# Chloride first, polyether second: limits and scaling of a sequential isotherm

A copper surface in a plating bath is modelled as a set of equivalent sites. The premises are:

- A site is empty, carries one chloride, or carries one chloride with one polyether molecule on it.
- Polyether binds to chloride-occupied sites and not to empty ones.
- Adsorption is at equilibrium, sites do not interact, and the solution is ideal.
- Temperature and electrode potential are fixed, and adsorption does not change the solution concentrations.

Let $\theta_0$, $\theta_{Cl}$ and $\theta_P$ be the fractions of sites in the three states. In this convention $\theta_{Cl}$ counts chloride without polyether, so the total chloride coverage is $\theta_{Cl}+\theta_P$.

## 1. From two equilibria to one isotherm

With $x=K_1c_{Cl}$ and $y=K_2c_P$, the two equilibria and the site balance are

$$\theta_{Cl}=x\,\theta_0,\qquad \theta_P=y\,\theta_{Cl},\qquad \theta_0+\theta_{Cl}+\theta_P=1.$$

**Stop and predict.** Which product of $x$ and $y$ multiplies $\theta_0$ in $\theta_P$?

Substituting the first relation into the second gives $\theta_P=xy\,\theta_0$. The site balance then gives $\theta_0=1/(1+x+xy)$, and so

$$\boxed{\theta_P=\frac{xy}{1+x+xy}}$$

Without chloride, $x=0$ and $\theta_P=0$ at every finite $y$.

## 2. Dimensional analysis

The inputs are $K_1$, $K_2$, $c_{Cl}$ and $c_P$. Each constant has the dimension of an inverse concentration. If concentration is counted as a single dimension, four quantities leave three dimensionless groups, for example $K_1c_{Cl}$, $K_2c_P$ and $K_1/K_2$.

**Stop and predict.** Does the third group matter?

The equations do not change under $c_{Cl}\to\lambda c_{Cl}$, $K_1\to K_1/\lambda$, nor under the corresponding change for polyether with an independent factor. The ratio $K_1/K_2$ does change, so it cannot appear separately. Two groups remain, $x$ and $y$. Doubling $K_1$ therefore has the same effect on the coverage as doubling $c_{Cl}$, and the same holds for $K_2$ and $c_P$.

A further reduction follows from writing $1+x+xy=1+x(1+y)$. Define $s=x(1+y)$. Then

$$\theta_P=\theta_{max}\,\frac{s}{1+s},\qquad \theta_{max}=\frac{y}{1+y}.$$

Here $\theta_{max}$ is the limit for $x\to\infty$ at fixed $y$. Curves of $\theta_P/\theta_{max}$ against $s$ coincide for all positive $y$.

The total chloride coverage is $\theta_{Cl}+\theta_P=s/(1+s)$. It is a Langmuir isotherm with the effective constant $K_1(1+y)$. This is the synergy: chloride provides the sites for polyether, and bound polyether raises the effective affinity for chloride.

## 3. Varying chloride at fixed polyether

**Small $x$.** Expanding $1/(1+s)$ gives

$$\theta_P= xy\,[1-x(1+y)+\dots].$$

**Large $x$.** Expanding in $1/s$ gives

$$\theta_P=\frac{y}{1+y}\left[1-\frac{1}{x(1+y)}+\dots\right].$$

**Stop and predict.** Where do the two leading forms meet?

Setting $xy=y/(1+y)$ gives $x=1/(1+y)$, which is $s=1$. At this point $s/(1+s)=1/2$, so the crossing of the asymptotes is also the point of half the maximum coverage:

$$\boxed{c_{1/2}=\frac{1}{K_1(1+y)}}$$

The error of each two-term form follows by dividing it by the full isotherm:

$$(1-s)(1+s)=1-s^2,\qquad \left(1-\frac1s\right)\left(1+\frac1s\right)=1-\frac1{s^2}.$$

The two-term forms are thus too low by the relative amounts $s^2$ and $1/s^2$. For a relative tolerance $\varepsilon<1$, the first serves up to $c_{Cl}=\sqrt{\varepsilon}\,c_{1/2}$ and the second from $c_{Cl}=c_{1/2}/\sqrt{\varepsilon}$ upward.

**A different half.** Half of the maximum is not half of all sites. The condition $\theta_P=1/2$ means $xy=1+x$, or

$$c_{Cl}=\frac{1}{K_1(y-1)}.$$

This has a positive solution for $y>1$. For $y\le1$, no finite chloride concentration brings polyether onto half of the sites.

## 4. Varying polyether at fixed chloride

Now hold $x>0$ fixed and define $t=xy/(1+x)$. The isotherm becomes $\theta_P=t/(1+t)$.

**Small $y$:**

$$\theta_P=\frac{xy}{1+x}\left[1-\frac{xy}{1+x}+\dots\right].$$

**Large $y$:**

$$\theta_P=1-\frac{1+x}{xy}+\dots$$

The leading forms meet at $t=1$, so

$$y=1+\frac1x,\qquad c_P=\frac{1}{K_2}\left(1+\frac{1}{K_1c_{Cl}}\right).$$

At this polyether concentration half of all sites carry polyether. Less chloride moves the crossover to more polyether.

**Stop and predict.** How does $c_{1/2}$ respond to polyether at the two ends?

$$c_{1/2}=\frac{1}{K_1}(1-y+\dots)\quad(y\ll1),\qquad c_{1/2}=\frac{1}{K_1y}\left(1-\frac1y+\dots\right)\quad(y\gg1).$$

The leading forms meet at $y=1$, or $c_P=1/K_2$. Below this crossover $c_{1/2}$ tends to the constant $1/K_1$. Above it, $c_{1/2}$ tends to $1/(K_1K_2c_P)$. The local exponent between the limits is

$$\frac{d\ln c_{1/2}}{d\ln c_P}=-\frac{y}{1+y}=-\theta_{max}.$$

## 5. Both parameters together

The denominator has the three terms $1$, $x$ and $xy$. The largest one selects the leading form:

| Largest term | Region | Coverage with first corrections |
|---|---|---|
| $1$ | $x<1$, $xy<1$ | $xy\,(1-x-xy)$ |
| $x$ | $x>1$, $y<1$ | $y\,(1-1/x-y)$ |
| $xy$ | $y>1$, $xy>1$ | $1-1/y-1/(xy)$ |

The corrections apply deep inside each region, where both subtracted terms are small. The regions meet at $x=y=1$, where the three states are equally occupied and $\theta_P=1/3$.

**Stop and predict.** What is the coverage for vanishing chloride and unlimited polyether?

The question has no single answer, because the order of the limits matters:

$$\lim_{x\to0}\lim_{y\to\infty}\theta_P=1,\qquad \lim_{y\to\infty}\lim_{x\to0}\theta_P=0.$$

Holding the product $p=xy$ fixed while $y\to\infty$ resolves the conflict:

$$\theta_P=\frac{p}{1+p}\left[1-\frac{p}{(1+p)y}+\dots\right].$$

In this limit the coverage depends on the product of the two concentrations.

The local orders connect all the regimes:

$$\frac{\partial\ln\theta_P}{\partial\ln c_{Cl}}=\frac{1}{1+x+xy}=\theta_0,\qquad \frac{\partial\ln\theta_P}{\partial\ln c_P}=1-\theta_P.$$

The order in chloride equals the empty fraction. The order in polyether equals the fraction of sites without polyether.

## 6. Numbers for PEG 3400 with chloride from 0 to 2 mM

The polyether content is 100 ppm, read here as 100 mg per litre of solution. With a molar mass of 3400 g/mol, this is $c_P=$ 0.0294 mM, where 1 mM = 1 mol/m³.

The binding constants are assumed model parameters: $K_1=$ 5 m³/mol and $K_2=$ 100 m³/mol. The coverages and crossover concentrations below therefore belong to the model.

The polyether group is $y=$ 2.94, and the maximum coverage is $\theta_{max}=$ 0.746. Half of that maximum is reached at

$c_{1/2}=$ 0.0507 mM.

Without polyether, chloride would cover half of the sites at $1/K_1=$ 0.200 mM. The factor between these concentrations is $1+y=$ 3.94. Polyether itself covers half of all sites at 0.103 mM chloride.

**Stop and predict.** Before reading the table, decide whether the top of the chloride range lies on the rising part or on the plateau.

| $c_{Cl}$ (mM) | $s$ | $\theta_P$ | $\theta_P/\theta_{max}$ | Order in chloride |
|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 1 (limit) |
| 0.01 | 0.197 | 0.123 | 0.165 | 0.835 |
| 0.05 | 0.985 | 0.370 | 0.496 | 0.504 |
| 0.2 | 3.94 | 0.595 | 0.798 | 0.202 |
| 0.5 | 9.85 | 0.678 | 0.908 | 0.0921 |
| 2 | 39.4 | 0.728 | 0.975 | 0.0247 |

The top of the range lies on the plateau side of the crossover. For a chosen relative tolerance of 0.01, the two-term small-chloride form serves up to 0.00507 mM, and the two-term plateau form serves from 0.507 mM. Between them neither two-term form keeps this tolerance.

Since $y>1$ here, $xy$ exceeds $x$ at every positive chloride concentration. The path through the region map goes directly from the region of the term $1$ to that of $xy$. It crosses the boundary $xy=1$ at 0.0680 mM. This differs from $c_{1/2}$ by the factor $(1+y)/y=$ 1.34, because the boundary compares two terms while $c_{1/2}$ includes all three.

At 2 mM chloride, the polyether crossover $t=1$ lies at 37.4 ppm in the same mass-per-volume convention. The local order in polyether at 100 ppm is $1-\theta_P=$ 0.272.

**Stop and predict.** If the polyether concentration is doubled, does $c_{1/2}$ fall to half?

The new value divided by the old one is

$$\frac{1+y}{1+2y}>\frac12,$$

since $2+2y>1+2y$. For this model the ratio is 0.573, so $c_{1/2}$ falls by less than a factor of two. The maximum coverage rises by the factor $2(1+y)/(1+2y)=$ 1.15. The initial slope is

$$\left.\frac{d\theta_P}{dc_{Cl}}\right|_{0}=K_1y=\frac{\theta_{max}}{c_{1/2}},$$

and it doubles: the higher plateau and the lower crossover concentration together supply the factor of two.

How does the polyether content change the rise of $\theta_P$ with chloride and the level it approaches? The plot shows the full isotherm for 10, 100 and 1000 ppm polyether, with $K_1=$ 5 m³/mol and $K_2=$ 100 m³/mol held fixed. More polyether moves the rise to lower chloride concentrations and lifts the plateau, while the curve for the lowest content, where $y<1$, stays below half of all sites.

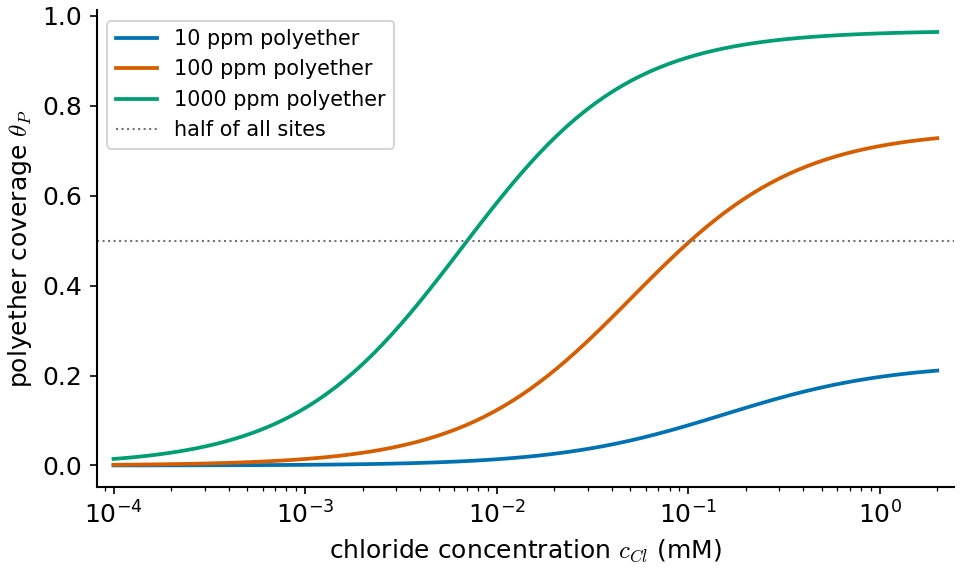

